# Equidistributed mesh for linear interpolation in the maximum norm

A function $u$ on $0\le x\le W$ is stored at nodes $0=x_0<x_1<\dots<x_N=W$ and joined by straight lines. The stored values are $u(x_i)$ themselves, so the error treated here is that of interpolation. With $N$ cells available, where should the nodes go so that the largest error is as small as possible?

**Conventions.** Cell $i$ is $[x_{i-1},x_i]$ and has width $h_i$. The interpolant is $\Pi u$, the error is $e=\Pi u-u$, and $E$ is the maximum of $|e|$ over the whole interval. Also

$$I=\int_0^W |u''(x)|^{1/2}\,dx .$$

**Premise.** $u''$ is continuous on $[0,W]$ and has no zero there. It then has one sign. Replacing $u$ by $-u$ leaves $|e|$ unchanged, so both derivations take $u''>0$. Write $m_*>0$ and $M_*$ for the minimum and maximum of $u''$ on $[0,W]$, and $m_i$, $M_i$ for those on cell $i$.

**Result.** The asymptotically optimal spacing is proportional to $|u''|^{-1/2}$, and its maximum error satisfies

$$N^2E\;\to\;\frac{I^2}{8}\qquad(N\to\infty),\qquad\text{or}\qquad E\simeq\frac{1}{8N^2}\left(\int_0^W|u''|^{1/2}dx\right)^2 .$$

"Asymptotically optimal" means that no sequence of meshes gives $N^2E$ a smaller lower limit. For a decaying layer $u=A\,e^{-x/L}$ that is fully covered by the mesh, the result becomes $E\simeq A/(2N^2)$, independent of $L$.

## Route 1: error kernel and averaging over cells

The plan is to bound the error in each cell from both sides, to use the fact that a maximum is at least a mean, and then to exhibit a mesh that reaches the bound.

**Step 1: the error as an integral.** Take one cell $[a,b]$ with $h=b-a$. Integration by parts gives

$$\int_a^x(s-a)u''(s)\,ds=(x-a)u'(x)-u(x)+u(a),$$

$$\int_x^b(b-s)u''(s)\,ds=-(b-x)u'(x)-u(x)+u(b).$$

Multiply the first line by $(b-x)/h$ and the second by $(x-a)/h$, and add. The terms in $u'(x)$ cancel, and the rest is the chord minus the function:

$$e(x)=\frac{b-x}{h}\int_a^x(s-a)u''(s)\,ds+\frac{x-a}{h}\int_x^b(b-s)u''(s)\,ds .$$

The weights multiplying $u''$ are nonnegative. Their total is found by setting $u''=1$:

$$\frac{(b-x)(x-a)^2}{2h}+\frac{(x-a)(b-x)^2}{2h}=\frac{(x-a)(b-x)}{2}.$$

This total is largest at the midpoint, where it equals $h^2/8$.

**Step 2: bounds for one cell.** Let $E_i$ be the maximum error in cell $i$. Replacing $u''$ by $M_i$ bounds the error from above everywhere in the cell. Replacing it by $m_i$ and taking the midpoint bounds the maximum from below. Hence

$$\frac{m_ih_i^2}{8}\;\le\;E_i\;\le\;\frac{M_ih_i^2}{8}.$$

**Step 3: a lower bound for every mesh.** Since $E\ge E_i$ in each cell, $\sqrt{8E}\ge h_i\sqrt{m_i}$. Summing over the $N$ cells,

$$N\sqrt{8E}\;\ge\;\sum_{i=1}^N h_i\sqrt{m_i}.$$

The right side is a lower Riemann sum of $\sqrt{u''}$. It tends to $I$ if the widest cell shrinks to zero.

To see that the widest cell must shrink, take any sequence of meshes with $N\to\infty$, and pass to a subsequence on which $N^2E$ tends to its lower limit. If that limit is infinite, there is nothing to prove. If it is finite, then $E\to0$ on the subsequence. Step 2 gives $h_i\le\sqrt{8E/m_*}$ for every cell, so the widest cell does shrink. In both cases

$$\liminf_{N\to\infty}N^2E\;\ge\;\frac{I^2}{8}.$$

**Step 4: a mesh that reaches the bound.** Choose the nodes so that each cell holds the same share of $I$:

$$\int_{x_{i-1}}^{x_i}\sqrt{u''}\,dx=\frac{I}{N}.$$

This is the equidistributed mesh. By the mean value theorem for integrals there is a point $\xi_i$ in cell $i$ with

$$h_i=\frac{I}{N}\,u''(\xi_i)^{-1/2},$$

which is the stated spacing law. The same condition gives $h_i\sqrt{m_i}\le I/N$. With the upper bound of Step 2,

$$E_i\le\frac{M_i}{m_i}\,\frac{I^2}{8N^2}.$$

The widths obey $h_i\le I/(N\sqrt{m_*})$, so they shrink uniformly. Because $u''$ is uniformly continuous and at least $m_*$, the largest ratio $M_i/m_i$ tends to 1. Therefore $\limsup N^2E\le I^2/8$ on this mesh. Together with Step 3 this proves the result.

## Route 2: parallel tangents and marching at fixed error

This route starts from an allowed error $\varepsilon$ and asks how far a cell can reach. It finds the best mesh for each finite $N$ and then counts its cells.

**Step 1: larger cells have larger errors.** Let $D(a,b)$ be the maximum of chord minus function on $[a,b]$. Suppose that $[a,b]$ lies inside a larger interval $[a',b']$. By strict convexity the chord of the larger interval lies on or above $u$ at $a$ and at $b$, and strictly above at one of them or both. The difference between the two chords is linear, so it is positive throughout the open interval $(a,b)$. The maximum $D(a,b)$ is reached in that open interval. Hence $D(a',b')>D(a,b)$.

**Step 2: equal errors are optimal.** Suppose that a mesh $x_0,\dots,x_N$ has the same error $\varepsilon$ in every cell. Let $y_0,\dots,y_N$ be any mesh with the same end points and with no cell error above $\varepsilon$.

- From the left: $y_0=x_0$. If $y_{i-1}\le x_{i-1}$ and $y_i>x_i$, the cell $[y_{i-1},y_i]$ would properly contain $[x_{i-1},x_i]$, and its error would exceed $\varepsilon$. So $y_i\le x_i$ for all $i$.
- From the right: $y_N=x_N$. If $y_i\ge x_i$ and $y_{i-1}<x_{i-1}$, the same containment would occur. So $y_i\ge x_i$ for all $i$.

The two meshes coincide. A mesh with equal cell errors is thus the unique minimiser of the maximum error for its $N$.

**Step 3: the reach of one cell.** In a cell $[a,b]$ with error $\varepsilon$, let $c$ be the point where the tangent is parallel to the chord. There $e'(c)=0$, and since $e$ is concave, the maximum error is reached at $c$. The chord therefore lies a height $\varepsilon$ above the tangent. At both ends the function meets the chord, so for $x=a$ and for $x=b$

$$u(x)-u(c)-u'(c)(x-c)=\varepsilon .$$

By Taylor's theorem the left side is $\tfrac12u''(\zeta)(x-c)^2$ with $\zeta$ between $c$ and $x$. If $m\le u''\le M$ in the cell, each half-width $c-a$ and $b-c$ lies between $\sqrt{2\varepsilon/M}$ and $\sqrt{2\varepsilon/m}$. Adding the halves gives

$$\sqrt{\frac{8\varepsilon}{M}}\;\le\;b-a\;\le\;\sqrt{\frac{8\varepsilon}{m}} .$$

**Step 4: an equal-error mesh exists.** Continue $u$ beyond $W$ with the constant second derivative $u''(W)$, so that $m_*$ and $M_*$ remain valid bounds. For fixed $a$, $D(a,b)$ is continuous in $b$. It rises strictly from zero, and by Step 3 it grows without bound. So there is one end point $b$ with $D(a,b)=\varepsilon$. This end point depends continuously on $a$ and $\varepsilon$, and by Step 1 it increases with both.

March from $x_0=0$ with $N$ such cells. The final node $x_N$ is a continuous, strictly increasing function of $\varepsilon$. Step 3 shows that it tends to zero with $\varepsilon$ and to infinity with $\varepsilon$. One value $\varepsilon_N$ therefore places it exactly at $W$.

**Step 5: counting.** All cells of this mesh have $h_i\ge\sqrt{8\varepsilon_N/M_*}$, and their widths add to $W$. So $\varepsilon_N\le M_*W^2/(8N^2)$, which tends to zero, and the widths $h_i\le\sqrt{8\varepsilon_N/m_*}$ shrink uniformly. Step 3 applied to cell $i$ gives

$$\sqrt{8\varepsilon_N}\,\sqrt{\frac{m_i}{M_i}}\;\le\;\int_{x_{i-1}}^{x_i}\sqrt{u''}\,dx\;\le\;\sqrt{8\varepsilon_N}\,\sqrt{\frac{M_i}{m_i}} .$$

By uniform continuity both ratios tend to 1, uniformly over the cells. Summing the $N$ cells yields $N\sqrt{8\varepsilon_N}\to I$, or

$$N^2\varepsilon_N\to\frac{I^2}{8}.$$

Step 3 also shows that $h_i\sqrt{u''}/\sqrt{8\varepsilon_N}\to1$ at every point of cell $i$, uniformly over the cells. The optimal mesh itself thus acquires the spacing $|u''|^{-1/2}$.

## Minority electrons in a p-type base

Take a model p-type base that is uniform, field-free and in steady state. Under low injection and without generation, the excess electron density $u$ obeys

$$D\,u''=\frac{u}{\tau},$$

with diffusivity $D$ and lifetime $\tau$. In a base that extends to infinity, the bounded solution with edge value $A$ is

$$u=A\,e^{-x/L},\qquad L=\sqrt{D\tau}.$$

The mesh covers the section $0\le x\le W$ of this base.

**Error and nodes.** Here $\sqrt{u''}=(\sqrt A/L)\,e^{-x/2L}$, so with $w=e^{-W/2L}$

$$I=2\sqrt A\,(1-w),\qquad E\simeq\frac{A}{2N^2}(1-w)^2 .$$

Full coverage means $W/L\to\infty$, taken after $N\to\infty$. Then $w\to0$ and the coefficient becomes $A/2$. The length $L$ has dropped out because stretching $x$ stretches the optimal nodes with it. Equal shares of $I$ put the nodes at

$$x_i=-2L\,\ln\!\left[1-\frac{i}{N}(1-w)\right].$$

The local spacing grows as $e^{x/2L}$: its growth length is twice the decay length of the density.

**Error of a finite cell.** Let a cell start at $a$ and have width $rL$. With $q=(1-e^{-r})/r$ and $x=a+Lt$, chord minus function is $A\,e^{-a/L}(1-qt-e^{-t})$. It is largest at $t=-\ln q$, so

$$E_{\text{cell}}=A\,e^{-a/L}\,g(r),\qquad g(r)=1-q+q\ln q .$$

This formula holds for any cell width and tests the asymptotic result.

**Why the order of limits matters.** Hold $N$ fixed and send $W\to\infty$ in the node formula. The last cell then starts at $2L\ln N$ and becomes infinitely wide. There $q\to0$ and $g\to1$, so its error tends to $A/N^2$, twice the value $A/(2N^2)$. The asymptotic coefficient therefore does not hold for the last cell when $W\to\infty$ is taken at fixed $N$.

The plot below shows the scaled maximum error $N^2E/A$ of the equidistributed mesh against $W/L$, with $N$ held fixed at 10, 20, 40 and 80, together with the asymptotic coefficient $(1-w)^2/2$. Each curve first follows the asymptotic one and then rises above it towards 1. The larger $N$ is, the deeper the section can be before the two separate.

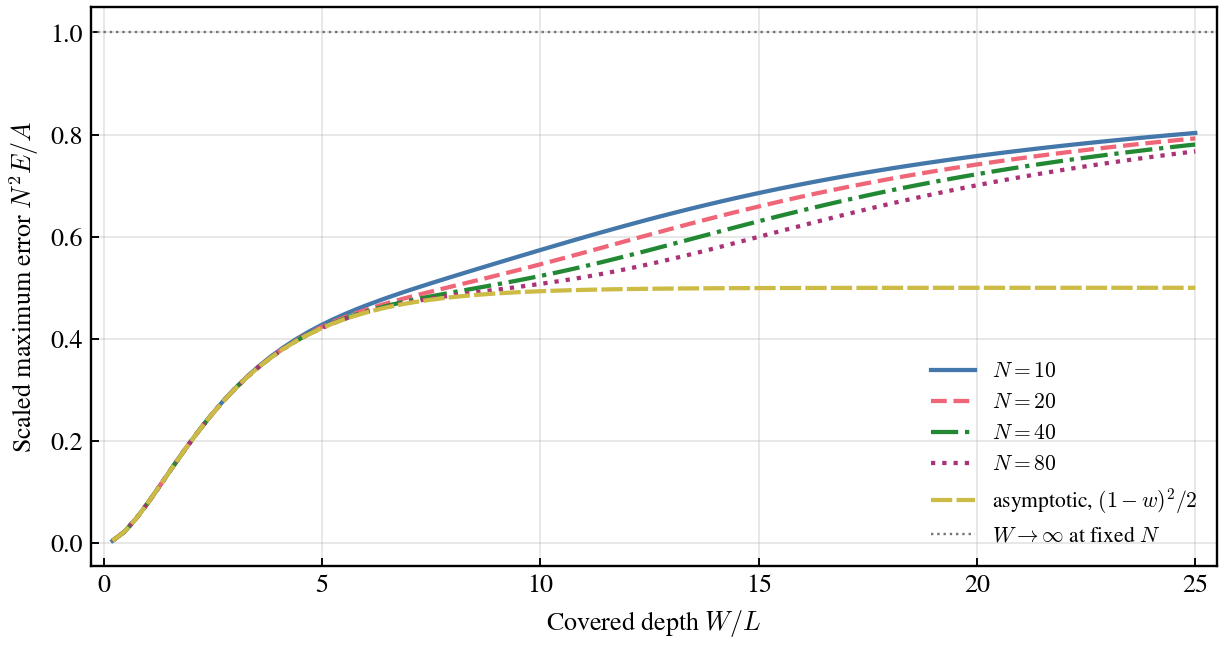

**Numbers.** Assume $D$ = 100 cm²/s and $\tau$ = 1 ns for the model base. Then $L$ = 3.16 µm. Let the section be $W$ = 20 µm deep and the edge density $A$ = 10¹⁴ cm⁻³. The table lists maximum errors divided by $A$. The second and fourth columns use $g(r)$. On the equidistributed meshes the node formula gives $e^{-a/2L}(1-e^{-r/2})=(1-w)/N$ for every cell, so $r$ grows with depth and

$$\frac{E_{\text{cell}}}{A}=\frac{(1-w)^2}{N^2}\,\frac{g(r)}{(1-e^{-r/2})^2}.$$

The last factor increases with $r$ over the cell widths of these meshes, which puts the largest error in the deepest cell. On a uniform mesh it lies in the first cell, where $e^{-a/L}$ is largest.

| $N$ | Equidistributed nodes | $(1-w)^2/(2N^2)$ | Uniform nodes |
|---|---|---|---|
| 10 | 0.00475 | 0.00459 | 0.0369 |
| 20 | 0.00116 | 0.00115 | 0.0107 |
| 40 | 2.88 × 10⁻⁴ | 2.87 × 10⁻⁴ | 0.00289 |
| 80 | 7.18 × 10⁻⁵ | 7.17 × 10⁻⁵ | 7.51 × 10⁻⁴ |

For $N$ = 20, the equidistributed mesh has a maximum error of 1.16 × 10¹¹ cm⁻³. Its first cell is 0.310 µm wide and its last 4.79 µm.

**Choosing $N$.** Solving the error formula for the number of cells gives

$$N\simeq(1-w)\sqrt{\frac{A}{2E}} .$$

For a tolerance $E/A$ = 0.001 this is 21.4, rounded up to 22. The cell formula gives a relative error of 9.60 × 10⁻⁴ for that mesh, which meets the tolerance. Uniform nodes need 70 cells for the same tolerance.

**Marching check.** Route 2 can be run directly. Set $\varepsilon/A$ = 0.005 and solve $e^{-x_{i-1}/L}g(r_i)=\varepsilon/A$ for one cell after another, with $x_i=x_{i-1}+r_iL$. After 8 cells the march reaches $x_8/L$ = 3.213. The asymptotic count, solved for the depth, predicts

$$\frac{x_8}{L}\simeq-2\ln\!\left(1-8\sqrt{\frac{2\varepsilon}{A}}\right),$$

which is 3.219. The relative difference is 0.0017.

## What each route assumes

**Both routes** assume exact nodal values, freely movable interior nodes, and a continuous $u''$ without zeros on a finite interval. The exponential satisfies this for every finite $W$, since its smallest second derivative there is $A\,e^{-W/L}/L^2>0$. On the half-line that minimum falls to zero, which is why the limit $W/L\to\infty$ comes last.

**Route 1** uses the sign of $u''$ in its lower cell bound: without a fixed sign, contributions to the error integral could cancel. Its upper cell bound does not need the sign, because the weights are nonnegative and $|u''|$ can be put in the integral. The route needs $u''$ to place the nodes. It proves that the equidistributed mesh is optimal in the limit, and it makes no claim that this mesh is the best one at finite $N$.

**Route 2** uses strict convexity (or, after the change of sign, strict concavity) to order the nodes of competing meshes. That ordering needs no second derivative. The bounds on $u''$ enter when the reach of a cell is estimated, when the existence of the equal-error mesh is shown, and when its cells are counted. The route needs values of $u$ at arbitrary points to measure the chord error during the march. In return it identifies the unique best mesh for each finite $N$, and the spacing law follows as the limit of that mesh.